\section*{Question: the $L$-integral around an elliptical hole changes with the contour. Is weak anisotropy enough?}

I model a free-standing film of wiring metal with an elliptical hole, pulled in one direction. The semi-axes are $a=$ 10 $\mu$m and $b=$ 5 $\mu$m, the major axis lies 40$^\circ$ from the pull, and the remote stress is $\sigma=$ 100 MPa. I want the configurational torque on the hole, so I compute $L$. The G\"unther--Knowles--Sternberg laws say that every contour around the hole gives the same value. Mine do not: the hole edge and a wide contour disagree, by a far larger fraction than the stiffness varies with direction.

The film has a slight in-plane texture. I assume a mean Young's modulus $E=$ 120 GPa and an anisotropy parameter $\delta=$ 0.02, with the compliant axis 30$^\circ$ from the pull. Can so small a $\delta$ do this, and which value is the torque?

\section*{Answer}

Yes, it can. The torque is the value at the hole edge, and $\delta$ changes it little. The wide contour also collects a torque density from the material it encloses, and that contribution grows with the enclosed area.

\subsection*{Conventions}

I use small strains, linear elasticity, a homogeneous film in plane stress, no body force and a traction-free hole. Energies and torques are per unit thickness. Angles and torques are positive counterclockwise, and $\mathbf n$ points away from the hole. The pull is along $x_2$. The major axis is at angle $\beta$ from the pull and the compliant axis at angle $\psi$.

With $\hat{\mathbf v}=\mathbf e_3\times\mathbf x$, the integral is
\begin{equation}
L=\oint\left[W\,\hat v_j n_j-t_i u_{i,k}\hat v_k+t_i(\mathbf e_3\times\mathbf u)_i\right]ds .
\label{L}
\end{equation}
On the hole edge $\mathbf t=0$, which leaves $\oint W\,\hat v_jn_j\,ds$. This is the energy released per unit rotation of the hole, because each strip of material swept by the edge gives up its $W$. So $L$ at the edge is the configurational torque.

\subsection*{Where isotropy enters}

Take the divergence of the bracket in \eqref{L}. Homogeneity gives $W_{,j}=\sigma_{ik}u_{i,kj}$, and equilibrium gives $\sigma_{ij,j}=0$. The terms with second derivatives of $\mathbf u$ then cancel, and what is left is
\begin{equation}
\tau=\sigma_{ij}\left(R_{il}u_{l,j}-u_{i,k}R_{kj}\right)
=2\left[\sigma_{12}(\varepsilon_{11}-\varepsilon_{22})-(\sigma_{11}-\sigma_{22})\varepsilon_{12}\right],
\label{tau}
\end{equation}
where $R_{12}=-1$, $R_{21}=1$ and the diagonal elements are zero. The local rotation drops out because it is a multiple of $R$ and commutes with it. For two contours $C_1$ inside $C_2$,
\begin{equation}
L(C_2)-L(C_1)=\int_{\text{between}}\tau\,dA .
\label{balance}
\end{equation}

This is the point where isotropy is used. In an isotropic solid, stress and strain share principal axes, so $\tau=0$ and $L$ is path-independent. Otherwise $\tau$ is the rate at which $W$ changes when the strain is turned relative to the material. Equivalently, $\tau=\partial W^*/\partial\psi$ at fixed stress, with $W^*$ the complementary energy density.

\subsection*{A one-parameter anisotropy}

Add to the isotropic $W^*$ the term
\begin{equation}
\frac{\delta}{2E}(\sigma_{11}+\sigma_{22})\left[(\sigma_{22}-\sigma_{11})\cos2\psi-2\sigma_{12}\sin2\psi\right],
\qquad |\delta|<1,
\label{model}
\end{equation}
with $\delta$ small enough to keep $W^*$ positive. The compliance under uniaxial stress is then $(1+\delta)/E$ along the compliant axis and $(1-\delta)/E$ across it. Differentiating with respect to $\psi$ gives
\begin{equation}
\tau=-\frac{\delta}{E}(\sigma_{11}+\sigma_{22})\left[(\sigma_{22}-\sigma_{11})\sin2\psi+2\sigma_{12}\cos2\psi\right].
\label{taumodel}
\end{equation}

\subsection*{Correction 1: the torque on the hole}

Use Lekhnitskii's potentials $f_k(x_1+\mu_kx_2)$. With compliances $S_{ij}$ for engineering shear, the $\mu_k$ are the roots with positive imaginary part of
\begin{equation}
S_{11}\mu^4-2S_{16}\mu^3+(2S_{12}+S_{66})\mu^2-2S_{26}\mu+S_{22}=0 .
\end{equation}
Write $p=\delta\cos2\psi$ and $g=-\delta\sin2\psi$. For the model \eqref{model} the quartic, times $E$, factorises:
\begin{equation}
(\mu^2+1)\left[(1-p)\mu^2-2g\mu+1+p\right]=0,
\end{equation}
so that
\begin{equation}
\mu_1=i,\qquad \mu_2=\frac{g+i\sqrt{1-\delta^2}}{1-p}.
\end{equation}

Let $h$ be the half-width of the hole seen along the pull, $h^2=a^2\sin^2\beta+b^2\cos^2\beta$. The edge can be parametrised so that $x_1=h\cos\theta$, while $x_2$ is some combination of $\cos\theta$ and $\sin\theta$. The potentials of the disturbance are $A_k e^{-i\theta}$ on the edge. Zero traction there requires
\begin{equation}
A_1+A_2=-\tfrac12\sigma h,\qquad \mu_1A_1+\mu_2A_2=0 .
\end{equation}
The disturbance part of the displacement is
\begin{equation}
u_2=2\,\mathrm{Re}\sum_k\left(S_{12}\mu_k+\frac{S_{22}}{\mu_k}-S_{26}\right)A_ke^{-i\theta}.
\end{equation}
Its $\sin\theta$ part is $\sigma h\Lambda\sin\theta$, with
\begin{equation}
\Lambda=-S_{22}\,\mathrm{Im}\left(\frac1{\mu_1}+\frac1{\mu_2}\right)=\frac{1+\sqrt{1-\delta^2}+\delta\cos2\psi}{E}.
\label{Lambda}
\end{equation}

By Betti's theorem, the potential energy released by cutting the hole under fixed remote load is half the work of the remote tractions on the edge displacement:
\begin{equation}
\Delta U=\tfrac12\pi\sigma^2\left(h^2\Lambda+ab\,S_{22}\right).
\end{equation}
When the hole turns, $h$ is the one quantity here that changes. The torque is therefore
\begin{equation}
L_{\rm hole}=\frac{\partial\Delta U}{\partial\beta}=\tfrac12\pi\sigma^2\Lambda\,(a^2-b^2)\sin2\beta .
\label{hole}
\end{equation}
For $\delta=0$ this is $L_0=\pi\sigma^2(a^2-b^2)\sin2\beta/E$. To first order in $\delta$,
\begin{equation}
L_{\rm hole}=L_0\left(1+\tfrac12\delta\cos2\psi\right).
\label{small}
\end{equation}

\subsection*{Correction 2: what a wide contour adds}

Far from the hole the stress is the uniaxial $\sigma$, and \eqref{taumodel} becomes the constant $-\delta\sigma^2\sin2\psi/E$. The disturbance $\mathbf s$ of the stress falls off as $1/r^2$. It adds two kinds of term to $\int\tau\,dA$, and both stay bounded as the contour widens:
\begin{itemize}
\item Terms linear in $\mathbf s$ contain $\int s_{ij}\,dA$. By equilibrium this is a difference of contour integrals of $s_{ik}n_kx_j$, each of which is bounded.
\item Terms quadratic in $\mathbf s$ fall off as $1/r^4$, so their area integral converges.
\end{itemize}
For a contour enclosing area $A$, hole included,
\begin{equation}
L(C)=L_{\rm hole}-\frac{\delta\sigma^2\sin2\psi}{E}\,A+(\text{a bounded term}).
\label{drift}
\end{equation}
The ratio of the area term to the isotropic torque is
\begin{equation}
-\frac{\delta\sin2\psi}{\sin2\beta}\,\frac{A}{\pi(a^2-b^2)} .
\label{ratio}
\end{equation}
Neither $E$ nor $\sigma$ appears in it. The small number $\delta$ is multiplied by an area ratio, and you set that ratio when you choose the contour.

To first order in $\delta$, the bounded term follows from putting the isotropic stresses into \eqref{taumodel}. Map the exterior of the hole by $x_1+ix_2=c(\zeta+M/\zeta)$, with $c=(a+b)/2$ and $M=-e^{2i\beta}(a-b)/(a+b)$. With $q=\zeta^2$, $\rho=|\zeta|$ and $G=1/(q-M)$, Muskhelishvili's solution reads
\begin{equation}
\frac{\sigma_{11}+\sigma_{22}}{\sigma}=\mathrm{Re}\left[1+2(1+M)G\right],
\end{equation}
\begin{equation}
\begin{aligned}
\frac{\sigma_{22}-\sigma_{11}+2i\sigma_{12}}{\sigma}=G\Big[&1+q+(1+M)(1-\bar Mq)G\\
&-2(1+M)(\rho^2-1)\,q\left(1-\bar Mq/\rho^2\right)G^2\Big].
\end{aligned}
\end{equation}
The area element is $c^2|1-M/q|^2\rho\,d\rho\,d\theta$, where $\theta$ is now the argument of $\zeta$.

At fixed $\rho$, put $\bar q=\rho^4/q$. The product of the two stress expressions and $|1-M/q|^2$ is then a function of $q$ whose poles lie at $0$ and $M$, inside the circle $|q|=\rho^2$. Its mean over $\theta$ is therefore the constant term of its expansion at large $q$, which is $1+\rho^{-4}-2(1+M)\bar M\rho^{-6}$. Integrating over $\rho$ from the hole edge to the curve $\rho=P$ gives, to first order in $\delta$,
\begin{equation}
\int\tau\,dA=-\frac{\pi\delta\sigma^2c^2}{E}\,\mathrm{Im}\left\{e^{2i\psi}\left[P^2-P^{-2}-(1+M)\bar M\left(1-P^{-4}\right)\right]\right\}.
\label{full}
\end{equation}

\subsection*{Numbers for your film}

Take as the wide contour the curve $\rho=$ 6. It is an ellipse confocal with the hole, with semi-axes 45.4 and 44.6 $\mu$m.

\begin{itemize}
\item The isotropic torque $L_0$ is 1.93 × 10⁻⁵ N (that is, N\,m per metre of thickness). It is positive, so energy is released when the major axis turns away from the pull.
\item Correction 1 raises the torque by 0.50 percent.
\item Correction 2, from \eqref{full}, is −9.11 × 10⁻⁶ N. Its magnitude is 47.1 percent of $L_0$.
\item The area term in \eqref{drift} alone gives −9.18 × 10⁻⁶ N, which differs from the full first-order integral by 0.75 percent.
\item To first order, the wide contour therefore reads 1.03 × 10⁻⁵ N, while the torque on the hole is 1.94 × 10⁻⁵ N.
\end{itemize}

These are results for the model with your assumed $\delta$. Correction 2 is 94 times as large as correction 1. On a circle of radius 65.3 $\mu$m the area term would be as large as $L_0$ itself. Its sign here is opposite to that of $L_0$.

The plot below shows $L(C)$, to first order in $\delta$, against the enclosed area $A$ for contours confocal with the hole, with $a$, $b$, $\beta$, $\psi$, $\sigma$ and $E$ held at the values for your film. All three curves start at nearly the same torque at the hole edge, but only the isotropic one stays flat. The other two fall almost linearly with $A$, and for your $\delta=$ 0.02 the integral even changes sign on the widest contours, although the torque on the hole is unchanged.

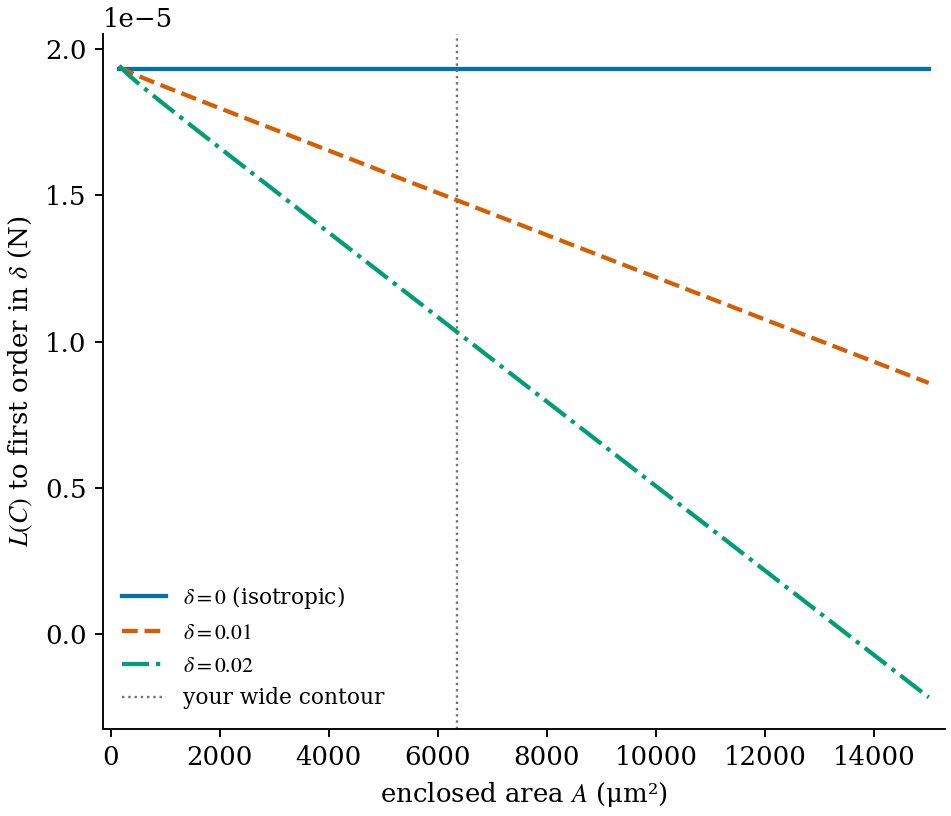

\subsection*{What to do about it}

\begin{enumerate}
\item Evaluate $L$ on the hole edge, or keep your wide contour and subtract $\int\tau\,dA$ over the material inside it. By \eqref{balance} the two give the same torque for any homogeneous linear elastic film, whatever the size of its anisotropy.
\item Test the diagnosis by computing $L$ on several wide contours and plotting it against $A$. By \eqref{drift} the slope tends to $-\delta\sigma^2\sin2\psi/E$.
\item If you can choose the direction of pull, put it along a material axis. Then $\sin2\psi=0$ and the area term vanishes. The bounded term can remain, because the stress near the hole is not uniaxial along the pull.
\end{enumerate}